# A wrong Ginzburg–Landau parameter from a low-temperature penetration depth

**The attempt in section 2 is wrong.** It divides the zero-temperature penetration depth by a coherence length extrapolated from the transition, and it reaches $\kappa$ = 31.1 for a model superconductor whose Ginzburg–Landau (GL) parameter is 22.0.

## 1. Conventions, model and readings

I work in SI units with $e>0$, the flux quantum $\Phi_0=h/2e=\pi\hbar/e$, and fields quoted as $B=\mu_0H$. Free energies $f$, entropies $\mathcal S$ and heat capacities $C$ are per unit volume, and the subscripts $n$ and $s$ mark the normal and the superconducting state. The thermodynamic critical field is defined by the zero-field free energies through $f_n-f_s=B_c^2/2\mu_0$. The penetration depth is defined by the local response $\mathbf j=-\mathbf A/\mu_0\lambda^2$, in the gauge where the order parameter has a constant phase.

The distance from the transition is $\tau=1-T/T_c$. I use mean-field theory throughout, and the GL formulas are meant to leading order in $\tau$, for $0<\tau\ll1$. The attempt needs the following GL relations between the coherence length $\xi$, the penetration depth and the upper critical field $B_{c2}$, which I derive in section 5:

$$B_{c2}=\frac{\Phi_0}{2\pi\xi^2},\qquad B_c=\frac{\Phi_0}{2\sqrt2\,\pi\lambda\xi},\qquad \kappa=\frac{\lambda}{\xi}=\frac{B_{c2}}{\sqrt2\,B_c}. \tag{1}$$

As a stand-in for Nb₃Sn I take a model: a bulk, clean, isotropic, weak-coupling BCS superconductor with a spherical Fermi surface. Its three assumed parameters are $T_c$ = 18 K, a Fermi velocity $v_F$ = 7.0 × 10⁴ m/s, and a density of states per spin $N_0$ = 100 eV⁻¹ nm⁻³. I chose them so that $\kappa$ lies between 20 and 30. All the numbers below belong to this model, and none is a measured property of the compound.

The model supplies three readings, which play the part of measurements. Their formulas are in section 5.

| Reading | Taken at | Value |
|---|---|---|
| penetration depth $\lambda_0$ | $T\to0$ | 123 nm |
| slope $\beta=-dB_{c2}/dT$ | $T_c$ | 1.17 T/K |
| heat-capacity jump $\Delta C=C_s-C_n$ | $T_c$ | 2.01 × 10⁴ J/(m³ K) |

I want $\kappa$ and $B_c(T)$ near the transition, with a working temperature of 17 K, where $\tau$ = 0.0556. I use the first two readings to get them and keep the third as a check.

## 2. The attempt (wrong)

**Step 1.** Near the transition $B_{c2}=\beta T_c\tau$. By (1), $\xi^{-2}$ is then linear in temperature:

$$\xi(T)=\frac{\xi_{GL}}{\sqrt\tau},\qquad \xi_{GL}=\sqrt{\frac{\Phi_0}{2\pi\beta T_c}}. \tag{W1}$$

The straight line reaches $\beta T_c$ = 21.0 T at $T=0$, which gives $\xi_{GL}$ = 3.96 nm.

**Step 2.** I argue that $\kappa$ does not depend on temperature, so that I may evaluate it wherever I know both lengths. At $T=0$ I have the reading $\lambda_0$, and (W1) with $\tau=1$ gives $\xi_{GL}$. I therefore write

$$\kappa_w=\frac{\lambda_0}{\xi_{GL}}\qquad\text{(wrong)}, \tag{W2}$$

and obtain $\kappa_w$ = 31.1. The label $w$ marks everything that descends from this line.

**Step 3.** The last relation of (1) turns the upper critical field into the thermodynamic one:

$$B_c^w(T)=B_w\tau,\qquad B_w=\frac{\beta T_c}{\sqrt2\,\kappa_w}=\frac{\Phi_0}{2\sqrt2\,\pi\lambda_0\xi_{GL}}. \tag{W3}$$

The amplitude is $B_w$ = 0.477 T.

**The wrong answer.** At the working temperature I find $\kappa_w$ = 31.1, a penetration depth $\kappa_w\xi$ = 523 nm, a thermodynamic field of 0.0265 T and a condensation energy of 279 J/m³.

## 3. The symptom

My answer has a constant $\kappa$, a $B_c$ that vanishes linearly, and lengths that satisfy (1). These properties test nothing, because step 3 would produce them from any constant put in place of $\kappa_w$. A test has to use information that did not enter the attempt, and the heat-capacity jump is such information.

From $C=-T\,d^2f/dT^2$ and the definition of $B_c$,

$$C_s-C_n=\frac{T}{\mu_0}\left[\left(\frac{dB_c}{dT}\right)^2+B_c\frac{d^2B_c}{dT^2}\right].$$

At $T_c$ the field vanishes and its curvature is finite, so the second term drops out. What remains is Rutgers' relation, into which I insert $|dB_c/dT|=\beta/\sqrt2\,\kappa$:

$$\Delta C=\frac{T_c}{\mu_0}\left(\frac{dB_c}{dT}\right)^2_{T_c}=\frac{T_c\,\beta^2}{2\mu_0\kappa^2}. \tag{2}$$

With $\kappa_w$ this predicts $\Delta C_w$ = 1.00 × 10⁴ J/(m³ K). The reading is 2.01 × 10⁴ J/(m³ K). The ratio of the two is 0.500: **half of the heat-capacity jump is missing.**

I cannot blame terms of higher order in $\tau$, since (2) connects limiting values at $T_c$. The quantities $T_c$ and $\beta$ enter it directly from the model, which leaves $\kappa_w$ as the suspect. Solving (2) for $\kappa$ with the jump as read gives

$$\kappa=\beta\sqrt{\frac{T_c}{2\mu_0\,\Delta C}}, \tag{3}$$

which is 22.0. This value uses no low-temperature input, whereas $\kappa_w$ uses one.

## 4. The faulty line

The fault is (W2). Line (W1) is correct near $T_c$ as a definition of the amplitude $\xi_{GL}$, and (W3) is correct algebra applied to a wrong $\kappa$.

The constancy of $\kappa$ comes from the cancellation of a common factor $\tau$ between $\lambda^{-2}$ and $\xi^{-2}$. It holds where both are proportional to $\tau$, and I used it at $\tau=1$, outside the premise $\tau\ll1$. The length $\xi_{GL}$ encodes a slope at the transition, so its partner must be the corresponding slope of $\lambda^{-2}$:

$$\frac1{\xi_{GL}^2}=-T_c\left.\frac{d\,\xi^{-2}}{dT}\right|_{T_c},\qquad \frac1{\lambda_{GL}^2}=-T_c\left.\frac{d\,\lambda^{-2}}{dT}\right|_{T_c}. \tag{4}$$

To see what I assumed by writing $\lambda_0$ for $\lambda_{GL}$, I introduce the superfluid fraction $\rho$ and its reduced slope $\eta$:

$$\rho(T)=\frac{\lambda_0^2}{\lambda^2(T)},\qquad \eta=-T_c\left.\frac{d\rho}{dT}\right|_{T_c}.$$

Near the transition $\rho=\eta\tau$, and therefore

$$\lambda_{GL}=\frac{\lambda_0}{\sqrt\eta},\qquad \kappa=\frac{\lambda_{GL}}{\xi_{GL}}=\frac{\kappa_w}{\sqrt\eta}. \tag{5}$$

Line (W2) silently sets $\eta=1$. It replaces the tangent to $\rho(T)$ at $T_c$ by the chord from $\rho=1$ at $T=0$ to $\rho=0$ at $T_c$, while keeping the tangent for $\xi^{-2}$. By (2) and (5), $\Delta C_w/\Delta C=1/\eta$, so the symptom calls for $\eta=2$. The repair has to produce this value without using the heat capacity.

### A second form of the same slip

Holding $\lambda$ at $\lambda_0$ while letting $\xi$ follow (W1) is also wrong. With the label $f$ for this frozen penetration depth, (1) gives

$$\kappa_f=\kappa_w\sqrt\tau,\qquad B_c^f=B_w\sqrt\tau. \tag{6}$$

Now $\kappa_f$ falls to zero at the transition. It crosses $1/\sqrt2$, where $B_{c2}=B_c$, at $\tau=1/2\kappa_w^2$, so the model would appear to change from type II to type I at 0.00928 K below $T_c$.

The thermodynamics fails as well. The condensation energy $B_w^2\tau/2\mu_0$ is linear in $\tau$, and $\mathcal S=-df/dT$ gives a finite entropy difference at $T_c$. That is a latent heat $T_c(\mathcal S_n-\mathcal S_s)=B_w^2/2\mu_0$, or 9.04 × 10⁴ J/m³. The model has none, because its entropy difference vanishes at $T_c$, as (16) below shows.

## 5. The mended derivation

### Both lengths from one free energy

For an order parameter $\psi$ of charge $-2e$ and mass $m^*$ I take

$$f=f_n+a|\psi|^2+\frac b2|\psi|^4+\frac{1}{2m^*}\left|(-i\hbar\nabla+2e\mathbf A)\psi\right|^2+\frac{B^2}{2\mu_0}.$$

To leading order in $\tau$, $a=-a_1\tau$, and $a_1$, $b$ and $m^*$ are positive constants.

*Thermodynamic field.* For a uniform state without field, the minimum lies at $|\psi|^2=\psi_\infty^2=|a|/b$. Its depth gives

$$\frac{B_c^2}{2\mu_0}=\frac{a^2}{2b}. \tag{7}$$

*Coherence length.* With $\mathbf A=0$ and $\psi=\psi_\infty g$, variation with respect to $\psi^*$ gives

$$\xi^2\nabla^2g+g-|g|^2g=0,\qquad \xi^2=\frac{\hbar^2}{2m^*|a|}. \tag{8}$$

For a plane wave $g\propto\exp(i\mathbf q\cdot\mathbf r)$ this requires $|g|^2=1-\xi^2q^2$, which I will use to identify $\xi$ in the BCS model.

*Penetration depth.* For constant phase and a weak field, the derivative of the kinetic term with respect to $\mathbf A$ gives the current $\mathbf j=-(4e^2\psi_\infty^2/m^*)\mathbf A$. Comparison with the definition of $\lambda$ yields

$$\lambda^2=\frac{m^*b}{\mu_0(2e)^2|a|}. \tag{9}$$

*Upper critical field.* In a uniform field the linearized equation for $\psi$ is the Landau-level problem for charge $2e$, with $|a|$ in the place of the energy. Its lowest eigenvalue is $\hbar eB/m^*$. The largest field that admits a solution is thus $B_{c2}=m^*|a|/\hbar e=\Phi_0/2\pi\xi^2$.

In the product of (8) and (9) the mass cancels, and (7) removes $a^2/b$:

$$\lambda^2\xi^2=\frac{\hbar^2b}{8\mu_0e^2a^2}=\frac{\hbar^2}{8e^2B_c^2},\qquad\text{so}\qquad B_c=\frac{\Phi_0}{2\sqrt2\,\pi\lambda\xi}. \tag{10}$$

In their quotient $|a|$ cancels:

$$\kappa=\frac\lambda\xi=\frac{m^*}{e\hbar}\sqrt{\frac{b}{2\mu_0}}. \tag{11}$$

This establishes (1) and the temperature independence of $\kappa$ near $T_c$. Both (10) and (11) need the same value of $a$ in (8) and (9), so the two lengths must refer to the same temperature, inside the range $\tau\ll1$. In Gaussian units the left side of (7) reads $H_c^2/8\pi$, the $\mu_0$ of (9) becomes $4\pi/c^2$, and (10) holds for $H_c$ with $\Phi_0=hc/2e$.

### Connecting the transition to zero temperature

The coefficients $a_1$, $b$ and $m^*$ describe the neighbourhood of $T_c$ and do not fix $\lambda_0$. For $\eta$ I need the BCS equations of the clean, weak-coupling model. Let $\omega_n=(2n+1)\pi k_BT$ be the Matsubara energies, and let angle brackets denote the average over the Fermi surface. For a gap $\Delta\exp(i\mathbf q\cdot\mathbf r)$ the gap equation is

$$\ln\frac{T_c}{T}=2\pi k_BT\sum_{n\ge0}\left[\frac1{\omega_n}-\mathrm{Re}\left\langle\frac{1}{\sqrt{(\omega_n+i\hbar\mathbf v_F\cdot\mathbf q/2)^2+\Delta^2}}\right\rangle\right]. \tag{12}$$

The local current response of the same model, with $\Delta$ taken at $q=0$, is

$$\frac1{\lambda_0^2}=\frac23\mu_0e^2N_0v_F^2,\qquad \rho=2\pi k_BT\sum_{n\ge0}\frac{\Delta^2}{(\omega_n^2+\Delta^2)^{3/2}}. \tag{13}$$

The first formula supplies the reading $\lambda_0$. As $T\to0$ the sum becomes the integral $\int_0^\infty\Delta^2(\omega^2+\Delta^2)^{-3/2}d\omega=1$, as the definition of $\rho$ requires.

I expand the bracket of (12) to first order in $\Delta^2$ and $q^2$. With $\langle(\mathbf v_F\cdot\mathbf q)^2\rangle=v_F^2q^2/3$ it becomes $(\Delta^2/2+\hbar^2v_F^2q^2/12)/\omega_n^3$. The left side is $\tau$ to leading order. Since $\sum_{n\ge0}(2n+1)^{-3}=7\zeta(3)/8$, with $\zeta$ the Riemann zeta function,

$$\tau=K\left(\frac{\Delta^2}{2}+\frac{\hbar^2v_F^2q^2}{12}\right),\qquad K=\left.2\pi k_BT\sum_{n\ge0}\frac1{\omega_n^3}\right|_{T_c}=\frac{7\zeta(3)}{4\pi^2k_B^2T_c^2}.$$

At $q=0$ this gives $\Delta^2=2\tau/K$. At finite $q$ it multiplies that value by $1-K\hbar^2v_F^2q^2/12\tau$, which I match to the factor $1-\xi^2q^2$ found from (8). The result, together with the reading $\beta$ that follows from (W1), is

$$\xi_{GL}^2=\frac{K\hbar^2v_F^2}{12},\qquad \beta=\frac{6}{e\hbar Kv_F^2T_c}. \tag{14}$$

To first order in $\Delta^2$ the sum in (13) contains the same constant $K$, so

$$\rho=K\Delta^2=2\tau,\qquad \eta=2. \tag{15}$$

This is the value that the symptom called for. By (5), the line that replaces (W2) is

$$\boxed{\;\kappa=\frac{\lambda_0}{\sqrt2\,\xi_{GL}}=\frac{3}{e\hbar v_F^2\sqrt{\mu_0N_0K}}\;}$$

It gives $\lambda_{GL}$ = 87.2 nm and $\kappa$ = 22.0. From (10), the thermodynamic field near the transition is $B_c=B_{GL}\tau$, with $B_{GL}=\Phi_0/(2\sqrt2\,\pi\lambda_{GL}\xi_{GL})$ = 0.674 T.

### The check repeated

The reading $\Delta C$ comes from the entropy of the quasiparticles, with no reference to either length. For band energy $\varepsilon$ measured from the Fermi level and $E=\sqrt{\varepsilon^2+\Delta^2}$,

$$\mathcal S_s=2N_0k_B\int_{-\infty}^{\infty}\sigma\!\left(\frac{E}{k_BT}\right)d\varepsilon,\qquad \sigma(z)=\ln\left[1+\exp(-z)\right]+\frac{z}{\exp z+1}.$$

Here $\sigma'(z)=-z/[4\cosh^2(z/2)]$ and $\partial E/\partial\Delta^2=1/2E$. The energy cancels in their product, and $\int d\varepsilon/[4\cosh^2(\varepsilon/2k_BT)]=k_BT$. To first order in $\Delta^2$ I therefore have

$$\mathcal S_n-\mathcal S_s=\frac{N_0\Delta^2}{T_c}=\frac{2N_0\tau}{KT_c},\qquad \Delta C=\frac{2N_0}{KT_c}. \tag{16}$$

On the other side, I put $\beta$ from (14) and the mended $\kappa$ into (2):

$$\frac{T_c\beta^2}{2\mu_0\kappa^2}=\frac{T_c}{2\mu_0}\cdot\frac{36}{e^2\hbar^2K^2v_F^4T_c^2}\cdot\frac{\mu_0N_0Ke^2\hbar^2v_F^4}{9}=\frac{2N_0}{KT_c}.$$

The two agree for any values of the three model parameters, and the symptom is gone.

## 6. The size of the error

The table compares the attempt with the mended result. Entries that depend on temperature are the leading-order GL values at 17 K.

| Quantity | Attempt (wrong) | Mended | Attempt / mended |
|---|---|---|---|
| $\xi$ (nm) | 16.8 | 16.8 | $1$ |
| $\lambda$ (nm) | 523 | 370 | $\sqrt2$ |
| $\kappa$ | 31.1 | 22.0 | $\sqrt2$ |
| $B_c$ (T) | 0.0265 | 0.0375 | $1/\sqrt2$ |
| $f_n-f_s$ (J/m³) | 279 | 558 | $1/2$ |
| $\Delta C$ (J/(m³ K)) | 1.00 × 10⁴ | 2.01 × 10⁴ | $1/2$ |

The attempt overestimates $\kappa$ by 41.4 % and underestimates $B_c$ by 29.3 %. The ratios contain neither $\tau$ nor the assumed parameters, so moving closer to $T_c$ does not reduce the error, and neither does taking a model with larger $\kappa$.

For the frozen form (6), the ratios do depend on temperature: $\kappa_f/\kappa=\sqrt{2\tau}$ and $B_c^f/B_c=1/\sqrt{2\tau}$. At the working temperature that form gives $\kappa_f$ = 7.34 and $B_c^f$ = 0.112 T, the latter too large by a factor of 3.

### How the error grows away from the transition

Suppose I take $\lambda$ at some temperature $T$ and divide it by the extrapolated $\xi_{GL}/\sqrt\tau$ at that same temperature. By (5) and (15) this mixed ratio is

$$\kappa_{\rm mix}(T)=\frac{\lambda(T)\sqrt\tau}{\xi_{GL}}=\kappa\sqrt{\frac{2\tau}{\rho(T)}}.$$

To evaluate it I use the integral forms of (12) at $q=0$ and of (13). With $y=\Delta/k_BT$, Euler's constant $\gamma$ and the zero-temperature gap $\Delta_0=\pi\exp(-\gamma)\,k_BT_c$, they are

$$\ln\frac{\Delta_0}{\Delta}=J(y)=2\int_0^\infty\frac{du}{\exp(y\cosh u)+1},\qquad \rho=1-\frac y2\int_0^\infty\frac{\cosh u\,du}{\cosh^2\!\left(\frac y2\cosh u\right)}.$$

Each $y$ fixes a temperature through $T/T_c=(\pi/y)\exp[-\gamma-J(y)]$.

| $y$ | $T/T_c$ | $\rho$ | $\kappa_{\rm mix}/\kappa$ | $\kappa_{\rm mix}$ |
|---|---|---|---|---|
| $\to0$ | 1 | 0 | 1 | 22.0 |
| 0.5 | 0.974 | 0.051 | 1.002 | 22.1 |
| 1 | 0.905 | 0.186 | 1.010 | 22.2 |
| 2 | 0.717 | 0.526 | 1.038 | 22.9 |
| 3 | 0.550 | 0.774 | 1.078 | 23.8 |
| 6 | 0.293 | 0.984 | 1.199 | 26.4 |
| $\to\infty$ | 0 | 1 | 1.414 | 31.1 |

The ratio rises from each row to the next, because $\rho$ levels off at 1 while its tangent $2\tau$ goes on to 2. Line (W2) is the last row, and the GL parameter is the first.

As $T/T_c$ falls from 1 to 0 in the figure, the tabulated values of $\rho$ for the clean weak-coupling model first follow the tangent $2\tau$ and then bend below it. The chord $\tau$, which (W2) silently uses, meets them only at the two ends and has half the correct slope at $T_c$. At each temperature $\kappa_{\rm mix}/\kappa$ is the square root of the tangent's height divided by $\rho$, so it grows from 1 at the transition to $\sqrt2$ at $T=0$.

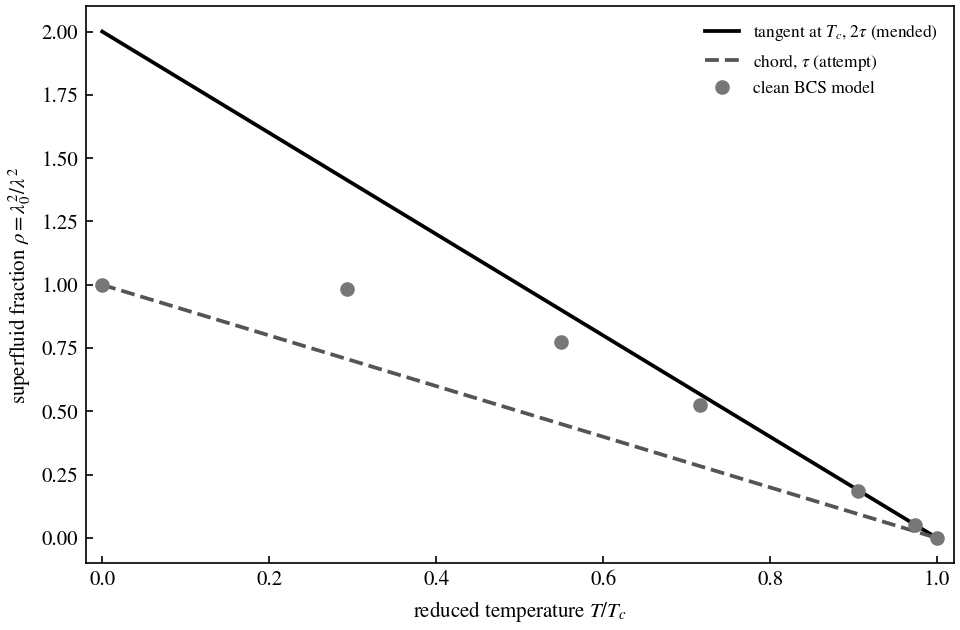

### The wrong amplitude is not the zero-temperature field

I cannot rescue (W3) by reading $B_w$ as $B_c$ at $T=0$. The BCS condensation energy at zero temperature is $N_0\Delta_0^2/2$, so $B_c(0)=\Delta_0\sqrt{\mu_0N_0}$, which is 0.388 T. From (2) and (16), $B_w^2=\mu_0T_c\,\Delta C_w=\mu_0N_0/K$. Hence

$$\frac{B_w}{B_c(0)}=\frac{1}{\Delta_0\sqrt K}=\frac{2\exp\gamma}{\sqrt{7\zeta(3)}},$$

and $B_w$ exceeds the zero-temperature field by 22.8 %.

### The correction factor depends on the model

Relation (5) needs a finite, nonzero slope of $\rho$ at $T_c$, while the value $\eta=2$ also needs the clean weak-coupling premises. If I replace the clean limit by the dirty limit of nonmagnetic scattering, Anderson's theorem leaves $\Delta(T)$ unchanged, and the local BCS response becomes $\rho=(\Delta/\Delta_0)\tanh(\Delta/2k_BT)$. Near $T_c$ this is $\Delta^2/(2k_BT_c\Delta_0)$, and $\Delta^2=2\tau/K$ gives

$$\eta_{\rm dirty}=\frac{1}{Kk_BT_c\Delta_0}=\frac{4\pi\exp\gamma}{7\zeta(3)}.$$

Its value is 2.66, so in that limit (W2) overestimates $\kappa$ by a factor of 1.63 instead of $\sqrt2$. Converting $\lambda_0$ into $\kappa$ thus requires a model for $\rho(T)$. The two slopes in (4), or the slope $\beta$ and the jump $\Delta C$ in (3), determine $\kappa$ from quantities at $T_c$ without one.